# Where do the Robert–Bonamy exponential and its "apparent speed" come from?

I am modelling a C₂H₂ line broadened by N₂ process gas at 200 K. My second-order interruption function $S_2=(b_0/b)^m$ diverges as the impact parameter $b$ goes to zero. Anderson's prescription caps it at 1. The Robert–Bonamy prescription uses $1-e^{-S_2}$ instead, and replaces the straight path by a "parabolic" one with an apparent speed $v'$. Can both changes be derived, preferably in two independent ways? What do they do to the cross section, and what must I assume?

---

## Answer

Take an isolated line broadened by independent, completed binary collisions (the impact approximation), with perturber density $n$, reduced mass $\mu$ and initial relative speed $v$. Let $C(b)$, taken real, be the mean factor by which one collision multiplies the optical coherence. Collisions within $db$ occur at the rate $2\pi nvb\,db$, so the coherence decays at the rate

$$\gamma=nv\sigma,\qquad \sigma=2\pi\int_0^\infty b\,[1-C(b)]\,db. \tag{1}$$

This $\gamma$ is the Lorentzian half width at half maximum in angular frequency. Define $S_2$ as the term of $1-C$ that is of second order in the coupling to the internal states. A curved path is classical and governed by the Lennard-Jones potential

$$V(r)=4\varepsilon\left[(s/r)^{12}-(s/r)^6\right],$$

with closest approach $r_c$ at $t=0$.

Each route gives $C=e^{-S_2}$ and, for $S_2=(b_0/b)^m$ with $m>2$,

$$\sigma=\pi b_0^2\,\Gamma\!\left(1-\frac2m\right)\quad\text{against Anderson's}\quad \sigma_A=\pi b_0^2\,\frac{m}{m-2}. \tag{2}$$

Each also gives $r^2(t)=r_c^2+v'^2t^2+O(t^4)$, with

$$v'^2=v^2+\frac{8\varepsilon}{\mu}\left[5\left(\frac{s}{r_c}\right)^{12}-2\left(\frac{s}{r_c}\right)^6\right]. \tag{3}$$

### Route 1: linked clusters and Newton's equation

**The exponential.** Let a collision shift the transition frequency by a random amount $\delta\omega(t)$. Then $C=\langle e^{-i\phi}\rangle$ with $\phi=\int\delta\omega\,dt$. Assume that $\phi$ is Gaussian with zero mean, so its odd moments vanish. By Wick's theorem, $\langle\phi^{2k}\rangle$ is a sum over $(2k)!/(2^kk!)$ pairings, each contributing $\langle\phi^2\rangle^k$. Hence

$$C=\sum_{k=0}^\infty\frac{(-1)^k}{(2k)!}\,\frac{(2k)!}{2^kk!}\,\langle\phi^2\rangle^k=e^{-S_2},\qquad S_2=\tfrac12\langle\phi^2\rangle .$$

The higher terms of $C$ are products of unlinked pairs, and $\ln C$ consists of the single linked pair. Since $1-e^{-S_2}$ lies between 0 and 1, integral (1) converges at small $b$ without a cutoff.

**The power law.** Take $\delta\omega=\xi A/r^p$, where $A$ is a coupling constant and $\xi$ is a standard Gaussian variable that stays fixed during a collision. On the straight path $r^2=b^2+v^2t^2$,

$$\phi=\frac{\xi AK_p}{v\,b^{p-1}},\qquad K_p=\int_{-\infty}^{\infty}\frac{dx}{(1+x^2)^{p/2}}=\frac{\sqrt\pi\,\Gamma\big((p-1)/2\big)}{\Gamma(p/2)}. \tag{4}$$

Thus $S_2=(b_0/b)^m$, with $m=2p-2$ and $b_0^m=A^2K_p^2/(2v^2)$.

**The cross section.** Integrate (1) by parts. The boundary term $\pi b^2(1-e^{-S_2})$ vanishes at both ends for $m>2$. Changing to the variable $x=S_2$, so that $b^2=b_0^2x^{-2/m}$, leaves

$$\sigma=\pi b_0^2\int_0^\infty x^{-2/m}e^{-x}\,dx=\pi b_0^2\,\Gamma(1-2/m).$$

Anderson's choice $1-C=\min(1,S_2)$ gives instead

$$\sigma_A=\pi b_0^2+2\pi\int_{b_0}^\infty b\,(b_0/b)^m\,db=\pi b_0^2\left(1+\frac{2}{m-2}\right).$$

These are the two results in (2). Their ratio is $\sigma/\sigma_A=\Gamma(2-2/m)$, which is below 1 because $1-e^{-S_2}<\min(1,S_2)$.

**The path.** Expand the relative position about closest approach, where the velocity is $\mathbf v_c$ and the force is $\mathbf F_c$:

$$\mathbf r(t)=\mathbf r_c+\mathbf v_ct+\frac{\mathbf F_c}{2\mu}t^2+O(t^3).$$

The force is along $\mathbf r_c$ and the velocity is perpendicular to it, so these three terms trace a parabola. Time reversal makes $r^2$ even in $t$, and squaring gives

$$r^2=r_c^2+\left(v_c^2+\frac{\mathbf r_c\cdot\mathbf F_c}{\mu}\right)t^2+O(t^4).$$

The bracket is $v'^2$. Energy conservation and the force law supply its two parts:

$$v_c^2=v^2-\frac{8\varepsilon}{\mu}\left[\left(\frac{s}{r_c}\right)^{12}-\left(\frac{s}{r_c}\right)^6\right],\qquad \frac{\mathbf r_c\cdot\mathbf F_c}{\mu}=\frac{8\varepsilon}{\mu}\left[6\left(\frac{s}{r_c}\right)^{12}-3\left(\frac{s}{r_c}\right)^6\right].$$

Their sum is (3). The speed is "apparent" because it contains the bending of the path as well as the actual speed $v_c$.

### Route 2: independent losses and conservation laws

**The exponential.** Assume that the coherence can be destroyed through any of $N$ equal, independent channels. Each acts with probability $\min(1,S_2/N)$, so the total second-order loss is $S_2$. The coherence survives if no channel acts:

$$C_N=(1-S_2/N)^N\quad\text{for } S_2<N,\qquad C_N=0\quad\text{otherwise}.$$

The case $N=1$ is Anderson's prescription. At fixed $S_2$ and large $N$,

$$\ln C_N=-S_2-\frac{S_2^2}{2N}-\dots,$$

so the limit of many weak channels is $C=e^{-S_2}$.

**The cross section.** Take $S_2=(b_0/b)^m$ as given, and write $a=2/m<1$. Assign each channel an independent random number, uniform between 0 and 1, and let the channel act when its number is below $S_2/N$. If $y$ is the smallest of these numbers, the coherence is lost when $y<S_2/N$, that is, when

$$b<b_0\,(Ny)^{-1/m}.$$

Each draw therefore defines an absorbing disc of area $\pi b_0^2(Ny)^{-a}$. Equation (1) integrates the loss probability over the impact plane, so it equals the mean area of this disc. All $N$ numbers exceed $y$ with probability $(1-y)^N$, so $y$ has the density $N(1-y)^{N-1}$. Euler's beta integral then gives

$$\frac{\sigma_N}{\pi b_0^2}=N^{1-a}\int_0^1y^{-a}(1-y)^{N-1}\,dy=N^{-a}\prod_{k=1}^N\frac{k}{k-a}. \tag{5}$$

At $N=1$ this is $1/(1-a)=m/(m-2)$, Anderson's coefficient. For large $N$, use Gauss's formula

$$\Gamma(z)=\lim_{N\to\infty}\frac{N!\,N^z}{z(z+1)\cdots(z+N)}.$$

At $z=1-a$, the expression under the limit is (5) multiplied by $N/(N+1-a)$, a factor that tends to 1. Hence $\sigma_N\to\pi b_0^2\,\Gamma(1-2/m)$. Bernoulli's inequality gives $1-C_N\le\min(1,S_2)$, so by dominated convergence this limit is the cross section belonging to $C=e^{-S_2}$. Both results in (2) follow.

**The path.** Conservation of energy and of the angular momentum $\mu vb$ gives

$$\dot r^2=v^2-\frac{v^2b^2}{r^2}-\frac{2V(r)}{\mu}.$$

In the variable $u=r^2$ this reads

$$\dot u^2=4v^2\,[g(u)-b^2],\qquad g(u)=u-\frac{8\varepsilon}{\mu v^2}\left(\frac{s^{12}}{u^5}-\frac{s^6}{u^2}\right). \tag{6}$$

The turning point $u_c=r_c^2$ is the outermost root of $g(u_c)=b^2$. Assume that the slope $g_1=dg/du$ is positive there. Linearising $g$ gives $\dot u^2\simeq4v^2g_1(u-u_c)$, which integrates to $u=u_c+v^2g_1t^2+O(t^4)$. Therefore

$$v'^2=v^2g_1=v^2+\frac{8\varepsilon}{\mu}\left(\frac{5s^{12}}{u_c^6}-\frac{2s^6}{u_c^3}\right),$$

which is (3). Since $b^2=g(u_c)$, this route also yields a Jacobian:

$$b\,db=(v'/v)^2\,r_c\,dr_c. \tag{7}$$

With $w=(s/r_c)^6$, the bracket in (3) is $5(w-\tfrac15)^2-\tfrac15$. Thus $v'^2>0$ at every $r_c$ when the energy $E=\mu v^2/2$ exceeds $4\varepsilon/5$. Under that condition $b$ and $r_c$ correspond one to one. Setting $b=0$ gives the smallest distance reached,

$$r_0=s\left[\frac{2}{1+\sqrt{1+E/\varepsilon}}\right]^{1/6}.$$

### Both changes in a model of C₂H₂ in N₂

Assume that $r^2=r_c^2+v'^2t^2$ may be used for the whole collision. Then (4) holds with $b$ replaced by $r_c$ and $v$ by $v'$. With (7) and $E>4\varepsilon/5$, the cross section becomes

$$\sigma=2\pi\int_{r_0}^\infty r_c\left(\frac{v'}{v}\right)^2\left(1-e^{-S_2}\right)dr_c,\qquad S_2=\left(\frac{v}{v'}\right)^2\left(\frac{b_0}{r_c}\right)^m. \tag{8}$$

Take masses of 26 and 28 amu and an ideal perturber gas at 200 K and 1000 Pa. Give every collision the mean relative speed $v=\sqrt{8k_BT/(\pi\mu)}$, which is 560 m/s. The assumed model parameters are $\varepsilon/k_B$ = 150 K, $s$ = 4 Å, $b_0$ = 6 Å at this speed, and $p$ = 5, so that $m=8$. The following values belong to this model pair.

The ratio $E/\varepsilon$ is 1.70, above $4/5$, and $r_0$ is 3.82 Å. The ratio $v'/v$ is 3.92 in a head-on collision and has its minimum, 0.727, at $w=1/5$.

| $1-C$ | Path | $\sigma$ (Å²) | $\gamma/2\pi$ (MHz) |
|---|---|---|---|
| $\min(1,S_2)$ | straight, Eq. (2) | 151 | 48.7 |
| $1-e^{-S_2}$ | straight, Eq. (2) | 139 | 44.8 |
| $1-e^{-S_2}$ | parabolic, Eq. (8) | 158 | 51.1 |

The exponential lowers the width by the factor 0.919. The parabolic path then raises it by the factor 1.14.

The plot below shows the integrand $2\pi b\,(1-C)$ of (1) for the three rows of the table, at 200 K with $b_0$ = 6 Å and $m=8$, so the area under each curve is its $\sigma$. The exponential rounds off Anderson's corner at $b_0$ and so removes area. The parabolic path, with $r_c$ found from $g(r_c^2)=b^2$, moves the fall-off to larger $b$, because there the attraction makes $r_c<b$ and $v'<v$, and both increase $S_2$.

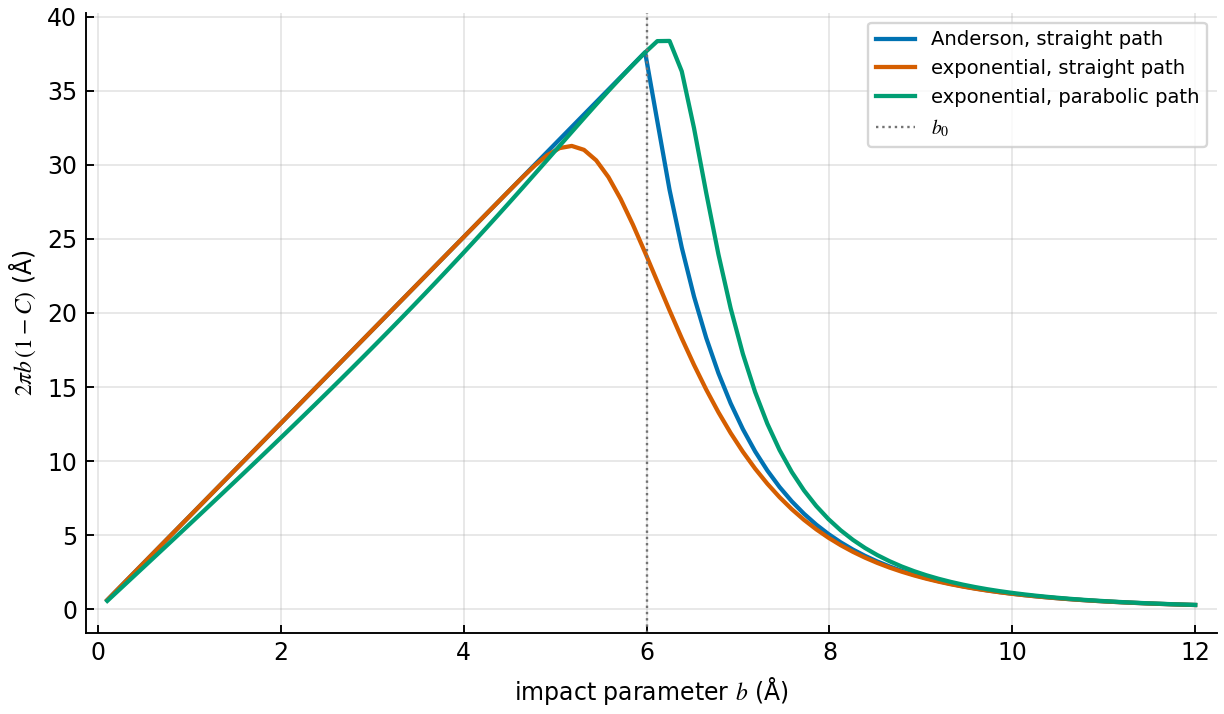

### What each route assumes

**Route 1** assumes a scalar phase, so that no time ordering of operators enters, with Gaussian statistics and zero mean. For a general symmetric distribution with finite moments,

$$\ln C=-\tfrac12\langle\phi^2\rangle+\tfrac1{24}\left(\langle\phi^4\rangle-3\langle\phi^2\rangle^2\right)+\dots,$$

and the Gaussian premise removes every term after the first. The relation $m=2p-2$ was derived for a straight path with $\xi$ fixed during the collision. The path expansion requires a smooth central force near $r_c$.

**Route 2** uses no phase distribution. It assumes many independent channels, each weak and each destroying the coherence completely when it acts, and it takes $S_2$ as an input. For $m=8$, Eq. (5) gives 1.333, 1.281 and 1.237 at $N=1$, 2 and 10, with the limit 1.225. All these cases share the same $S_2$, so second-order theory alone does not fix the coefficient in (2). The path argument requires the two conservation laws and a simple turning point.

**Both routes** assume the impact approximation and a classical path independent of the internal states. Equation (2) needs the power law at every $b$, with $m>2$. Equation (3) is a statement about $t=0$, and its use at all times in (8) is an added premise. Along the full Lennard-Jones path, (6) gives

$$\int_{-\infty}^{\infty}\frac{dt}{r^p}=\frac1v\int_{u_c}^\infty\frac{u^{-p/2}\,du}{\sqrt{g(u)-b^2}},$$

in place of the parabolic value $K_p/(v'r_c^{p-1})$. In the model, the ratio of the full-path phase to the parabolic one is 1.47 at $r_c=s$ and 0.954 at $r_c=b_0$.